Appendix A. The Pauli equation and g = 2 from the Dirac equation

A.1 Premises and conventions

SI units are used. The particle has mass m and charge q, with the sign included in q; for the electron q = −e with e > 0. It moves in real, smooth potentials Φ(r, t) and A(r, t). The magnetic field is B = ∇×A and the potential energy is V = qΦ. The canonical momentum is p = −iħ∇, and the kinetic momentum is

π = p − qA.  (1)

Throughout, the letter π denotes this operator, and an angular frequency ω is converted to a frequency by f = ħω/h. The indices j, k, l run over x, y, z, and repeated indices are summed. The symbol δⱼₖ is the Kronecker delta, and εⱼₖₗ is the antisymmetric symbol with ε_xyz = 1. Matrices are written row by row, and unit matrices are left implicit. The norm ‖ψ‖ of a wave function is the square root of the integral of ψ†ψ over space. Wave functions are taken to be smooth, and the norms that appear are taken to be finite.

The derivation rests on three premises.

P1. The state of the single particle is a four-component wave function Ψ that obeys the Dirac equation.

P2. The electromagnetic field is classical and prescribed. It enters by minimal coupling, that is, through the replacement of p by π and the addition of V, with no further term.

P3. The state has positive energy and is non-relativistic, in the sense of the inequalities (12a), (12b) and (12c) below.

By P1 and P2,

iħ ∂Ψ/∂t = (c α·π + βmc² + V)Ψ.  (2)

In the Dirac representation the matrices α and β have the two-by-two blocks

αⱼ = [[0, σⱼ], [σⱼ, 0]],  β = [[1, 0], [0, −1]],  (3)

where the Pauli matrices are

σ_x = [[0, 1], [1, 0]],  σ_y = [[0, −i], [i, 0]],  σ_z = [[1, 0], [0, −1]].  (4)

A.2 The square of σ·π

Multiplying the matrices (4) in pairs shows that each has unit square, that different ones anticommute, and that σ_xσ_y = iσ_z, with its cyclic permutations. In one formula,

σⱼσₖ = δⱼₖ + iεⱼₖₗσₗ.  (5)

It follows from (3) and (5) that αⱼαₖ + αₖαⱼ = 2δⱼₖ, αⱼβ + βαⱼ = 0 and β² = 1. The field-free Hamiltonian H₀ = c α·p + βmc² therefore has the square c²p² + m²c⁴, which is the relativistic relation between energy and momentum.

Let P and Q be vector operators whose components commute with the Pauli matrices but need not commute with one another. Multiplying (5) by PⱼQₖ, with the order of these two factors kept, and summing gives

(σ·P)(σ·Q) = P·Q + iσ·(P×Q).  (6)

To use (6) with P = Q = π we need the commutators of the components of π. The product rule gives pⱼ(Aₖψ) − Aₖpⱼψ = −iħ(∂ⱼAₖ)ψ for any ψ, so that [pⱼ, Aₖ] = −iħ∂ⱼAₖ. The components of p commute among themselves, and so do those of A. Hence

[πⱼ, πₖ] = −q[pⱼ, Aₖ] − q[Aⱼ, pₖ] = iqħ(∂ⱼAₖ − ∂ₖAⱼ) = iqħ εⱼₖₗBₗ.  (7)

The z component of π×π is π_xπ_y − π_yπ_x, which by (7) equals iqħB_z. The other two components follow by cyclic permutation, so

π×π = iqħB.  (8)

Inserting (8) in (6), and using i·i = −1, we obtain

(σ·π)² = π² − qħ σ·B.  (9)

No time derivative and no assumption on the spatial form of A entered these steps. Equation (9) thus holds for fields that vary in space and in time.

A.3 Two coupled equations

We remove the phase that belongs to the rest energy and divide Ψ into an upper two-component spinor φ and a lower one χ:

Ψ = exp(−imc²t/ħ) (φ, χ).  (10)

The time derivative of the phase adds mc² times (φ, χ) to the left side of (2). On the right side, α·π exchanges the upper and lower spinors and applies σ·π to each, while β reverses the sign of the lower one. After the common phase is cancelled, the two rows read

iħ ∂φ/∂t + mc²φ = c σ·π χ + mc²φ + Vφ,

iħ ∂χ/∂t + mc²χ = c σ·π φ − mc²χ + Vχ.

The rest energy cancels in the first row and doubles in the second. With the operator D = iħ ∂/∂t − V the equations become

Dφ = c σ·π χ,  (11a)

(2mc² + D)χ = c σ·π φ.  (11b)

This pair is equivalent to (2). On a stationary state of total energy E in static potentials, D acts as multiplication by E − mc² − V, the energy that remains when the rest energy and the potential energy are subtracted.

A gauge transformation with a real function Λ(r, t) replaces A by A + ∇Λ and Φ by Φ − ∂Λ/∂t, and multiplies φ and χ by exp(iqΛ/ħ). In π and in D the derivative of this phase cancels the change of the potential. Any expression formed by applying π and D to φ or χ is therefore multiplied by the same phase, and its norm is unchanged. Conditions stated in terms of such norms do not depend on the gauge.

A.4 Elimination of the small component

Premise P3 is the statement that there is a number η, with 0 ≤ η ≪ 1, such that during the time considered

‖Dχ‖ ≤ η · 2mc² ‖χ‖,  (12a)

‖σ·π Dχ‖ ≤ η · 2mc² ‖σ·π χ‖,  (12b)

‖σ·π φ‖² ≤ η (2mc)² ‖φ‖².  (12c)

The first two conditions say that the energy measured by D is small compared with 2mc², both in χ itself and after σ·π has acted. Since σ·π is Hermitian, the third says that the mean value of (σ·π)²/2m in the state φ is at most η · 2mc². Section A.7 gives η explicitly for the levels in a uniform magnetic field.

Dividing (11b) by 2mc² and moving the term in D to the right gives

χ = σ·π φ/(2mc) − Dχ/(2mc²).  (13)

By (12a) the norm of the last term is at most η‖χ‖. To lowest order, therefore, the lower spinor is fixed by the upper one at the same instant:

χ ≈ σ·π φ/(2mc).  (14)

The triangle inequality applied to (13), together with (12a) and (12c), gives ‖χ‖ ≤ √η ‖φ‖ + η‖χ‖. Solving for ‖χ‖ and squaring,

‖χ‖² ≤ η ‖φ‖²/(1 − η)².  (15)

In this sense χ is the small component. The total probability is ‖φ‖² + ‖χ‖², so φ carries all of it apart from a fraction of order η, and at lowest order φ may be normalised to one.

We now insert the full expression (13) in (11a), keeping the order of the operators:

Dφ = (σ·π)²φ/(2m) + R,  R = −σ·π Dχ/(2mc).  (16)

The remainder R is bounded by using first (12b) and then (11a):

‖R‖ ≤ ηc ‖σ·π χ‖ = η ‖Dφ‖.  (17)

Dropping R thus changes the equation by at most the fraction η of its left side, and it removes χ. We restore D = iħ ∂/∂t − V and expand the square with (9). The result is the Pauli equation,

iħ ∂φ/∂t = H_P φ,  H_P = π²/(2m) + V − (qħ/2m) σ·B.  (18)

It holds under P1, P2 and P3, to lowest order in η. The operator H_P is Hermitian, so the evolution (18) conserves ‖φ‖. Its first two terms act in the same way on both components of φ. Its last term acts on the spinor index, and it comes from the commutator (7) of the kinetic momenta.

A.5 The spin and its magnetic moment

A g factor compares a magnetic moment with an angular momentum, so the angular momentum carried by the spinor index has to be identified first. Let L = r×p, and let Σⱼ = [[σⱼ, 0], [0, σⱼ]]. Both commute with β. From [pⱼ, rₖ] = −iħδⱼₖ, and from the relation [αⱼ, Σₖ] = 2iεⱼₖₗαₗ that follows from (3) and (5), one finds

[H₀, L] = −iħc α×p,  [H₀, Σ] = 2ic α×p.  (19)

The two commutators cancel in the combination L + (ħ/2)Σ, which is therefore the conserved angular momentum of the free particle. On the upper spinor its second part acts as S = (ħ/2)σ. By (5), [Sⱼ, Sₖ] = iħεⱼₖₗSₗ and S² = 3ħ²/4, so S is an angular momentum with quantum number 1/2.

We define the spin magnetic moment μ by writing the spin term of the Hamiltonian as −μ·B. We define the g factor, with the sign of the charge kept outside it, by

μ = g (q/2m) S.  (20)

The last term of (18) gives μ = (qħ/2m)σ = (q/m)S. Comparison with (20) yields

g = 2.  (21)

The mass and the charge have cancelled from this result. For the electron the moment is μ = −μ_B σ, where μ_B = eħ/2m is the Bohr magneton, and it points opposite to the spin.

The orbital moment follows from the same Hamiltonian. For a uniform field choose A = (B×r)/2. This potential has zero divergence, so p·A = A·p, and the cyclic property of the triple product gives A·p = (B·L)/2. Then π² = p² − qB·L + q²(B×r)²/4, and (18) becomes

H_P = p²/(2m) + V − (q/2m) B·(L + 2S) + q²(B×r)²/(8m).  (22)

In the term linear in B, spin angular momentum produces twice the moment that the same amount of orbital angular momentum produces.

A.6 Spin resonance of a free electron

Take V = 0 and a uniform, static field. The spin commutes with every term of (22) except the one that contains S. The Heisenberg equation dS/dt = (i/ħ)[H_P, S] and the commutation relations of S then give

dS/dt = μ×B = (q/m) S×B.  (23)

For an electron in a field of magnitude B₀ along +z, this reads dS_x/dt = −ω₀S_y, dS_y/dt = ω₀S_x and dS_z/dt = 0, with ω₀ = eB₀/m. The spin precesses about the field at the angular frequency ω₀, turning from +x towards +y.

To find the energy levels, note that A_z = 0 in the chosen gauge. Hence π_z = p_z, which commutes with H_P and may be replaced by its eigenvalue; states are normalised on a periodic length along z. For the transverse motion, (7) gives [π_x, π_y] = −ieħB₀. Define

a = (π_x − iπ_y)/√(2eħB₀),  a† = (π_x + iπ_y)/√(2eħB₀).  (24)

These operators satisfy [a, a†] = 1 and π_x² + π_y² = eħB₀(2a†a + 1). By the algebra of the harmonic oscillator, a†a has the eigenvalues n = 0, 1, 2, … . The spin term is μ_B B₀σ_z = (ħω₀/2)σ_z. With s = ±1 the eigenvalue of σ_z, the eigenvalues of H_P are

E_P = p_z²/(2m) + ħω₀(n + 1/2) + ħω₀s/2.  (25)

None of them is negative. Reversing the spin at fixed n and p_z changes the energy by

hf₀ = ħω₀ = gμ_B B₀,  with g = 2.  (26)

Because g = 2, this spin splitting equals the spacing of the orbital levels, and the state (n, s = +1) has the same energy as the state (n + 1, s = −1).

To drive the spin, add a uniform field of amplitude B₁ that rotates in the sense of the precession, with components B₁ cos Ωt along x and B₁ sin Ωt along y. With A = (B×r)/2 formed from the total field, (22) holds at each instant. It is the sum of an orbital operator that contains no σ and a spin operator that contains neither r nor p. A product of an orbital function and a spinor u(t) therefore remains such a product. As long as the driven state satisfies P3, the spinor obeys

i du/dt = (1/2)[ω₀σ_z + ω₁(σ_x cos Ωt + σ_y sin Ωt)] u,  (27)

where ω₁ = eB₁/m. Put u = exp(−iΩtσ_z/2) v. The derivative of the exponential subtracts Ω from ω₀, and the exponential turns the rotating combination of σ_x and σ_y into σ_x. Thus

i dv/dt = (1/2)(Δσ_z + ω₁σ_x) v,  Δ = ω₀ − Ω.

By (5) the square of the matrix Δσ_z + ω₁σ_x is ω_R² = Δ² + ω₁². Summing the even and odd terms of the exponential series separately gives

v(t) = [cos(ω_R t/2) − i sin(ω_R t/2)(Δσ_z + ω₁σ_x)/ω_R] v(0).

The components of u and v differ by phases, so a spin that starts with s = −1 is found with s = +1 with the probability

w(t) = (ω₁²/ω_R²) sin²(ω_R t/2).  (28)

The prefactor is largest, and equal to one, at Δ = 0. The resonance therefore lies at the frequency f₀ of (26). At resonance w oscillates with the frequency f₁ = ħω₁/h, and the spin is first fully reversed at the time t₁ = 1/(2f₁).

A.7 Comparison with the Dirac levels

In the static uniform field with V = 0, the pair (11) can be solved without dropping R. Let φ and χ have the time dependence exp(−iWt/ħ), so that W = E − mc² and D acts as the number W. For W ≥ 0, equation (11b) gives

χ = c σ·π φ/(2mc² + W).  (29)

Inserting this in (11a) gives W(2mc² + W)φ = c²(σ·π)²φ, and by (9) the right side is 2mc²H_Pφ. The upper spinor is thus an eigenfunction of the Pauli Hamiltonian, and each Dirac level can be labelled by the n, p_z and s of its upper spinor. The two energies are related by

W + W²/(2mc²) = E_P.  (30)

The non-negative root is

W = mc²[√(1 + 2E_P/mc²) − 1] = 2E_P/[1 + √(1 + 2E_P/mc²)].  (31)

The other root has W ≤ −2mc². It would require η ≥ 1 in (12a), so P3 excludes it. For the root (31), equation (30) shows that W ≤ E_P, and hence

0 ≤ E_P − W = W²/(2mc²) ≤ E_P²/(2mc²).  (32)

Since ‖σ·π φ‖² = 2mE_P‖φ‖², equations (29) and (30) give the weight of the small component,

‖χ‖²/‖φ‖² = W/(2mc² + W).  (33)

Conditions (12a) and (12b) hold for these states whenever η ≥ W/(2mc²), and (12c) holds whenever η ≥ E_P/(2mc²). All three are met by η = E_P/(2mc²). For the levels (25), premise P3 is therefore satisfied when E_P ≪ 2mc².

Let W₊ and W₋ belong to s = +1 and s = −1 at the same n and p_z. Subtracting the two versions of (30), whose right sides differ by ħω₀, and factorising the difference of squares gives

W₊ − W₋ = ħω₀/[1 + (W₊ + W₋)/(2mc²)].  (34)

The Dirac splitting lies below the Pauli value ħω₀ by the fraction

ρ = (W₊ + W₋)/(2mc² + W₊ + W₋) ≤ E_max/mc²,  (35)

where E_max is any upper limit on the two Pauli energies. As E_max/mc² tends to zero, the splitting of the Dirac levels tends to (26), and with it the g factor read from that splitting tends to 2.

The plot below shows this g factor, 2(W₊ − W₋)/ħω₀ from (34), against ħω₀/mc², which is proportional to the field, for p_z = 0 and several orbital quantum numbers n. In weak fields all the curves approach the Pauli value g = 2. They fall well below it once the Pauli energy (n + 1)ħω₀ of the upper level becomes comparable with mc², where P3 fails, and this happens at a lower field the larger n is.

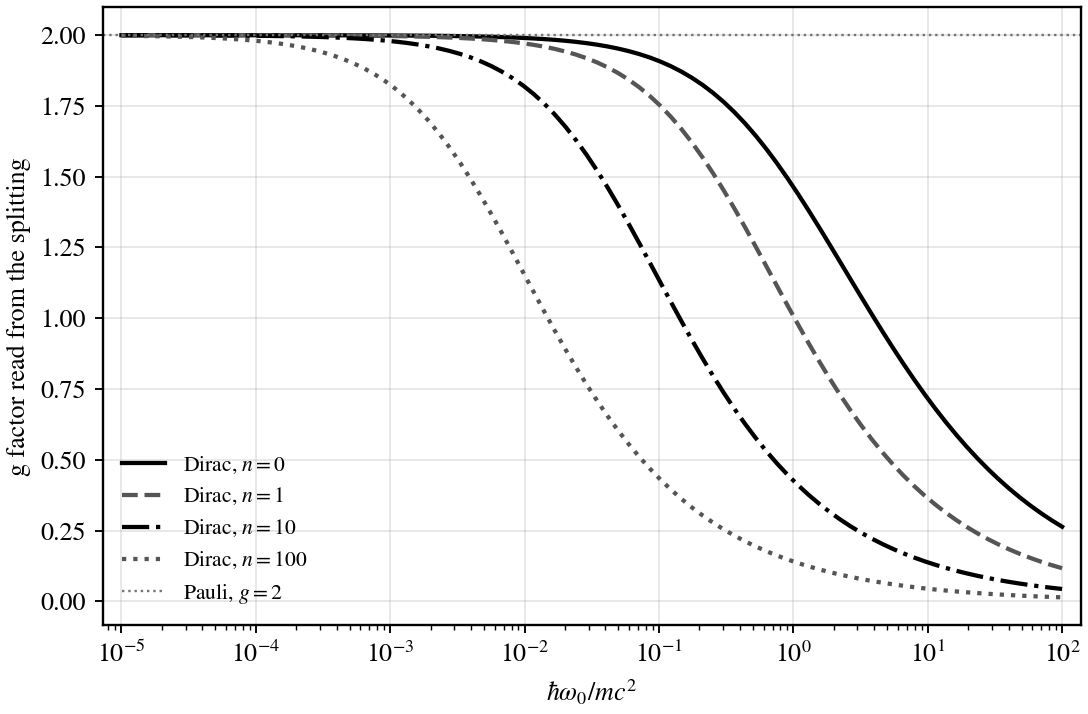

A.8 Numerical illustration: resonance at X band

Consider a free electron in a field B₀ = 0.34 T. The values below are those of the theory defined by P1 and P2. The electron has the rest energy mc² = 5.110 × 10⁵ eV and the Bohr magneton is μ_B = 9.274 × 10⁻²⁴ J/T. With g = 2, equation (26) gives a resonance frequency per unit field of 27.99 GHz/T. The spin splitting and the resonance frequency are

ħω₀ = 0.03936 meV,  f₀ = 9.517 GHz.

This frequency lies in the X band, taken as 8 to 12 GHz, and corresponds to a vacuum wavelength c/f₀ = 3.15 cm. For a rotating field of assumed amplitude B₁ = 0.1 mT, the model of (27) and (28) gives an oscillation frequency f₁ = 2.80 MHz at resonance, and the spin is reversed after t₁ = 179 ns.

For the lowest orbital state in the static field, n = 0 and p_z = 0, the level with s = −1 has E_P = 0, so that W₋ = 0 and its small component vanishes. The level with s = +1 has E_P = ħω₀, and it satisfies P3 with

η = ħω₀/(2mc²) = 3.85 × 10⁻¹¹.

By (33), its small component has the relative weight ‖χ‖²/‖φ‖² = 3.85 × 10⁻¹¹. By (32), the Dirac transition frequency of this pair lies below f₀ by W₊²/(2mc²h) = 0.367 Hz. For any pair of spin levels whose Pauli energies do not exceed E_max = 10 meV, equation (35) limits the fractional shift to 2.0 × 10⁻⁸. For all such pairs, the Pauli equation with g = 2 reproduces the Dirac resonance frequency to within 190 Hz at 9.517 GHz.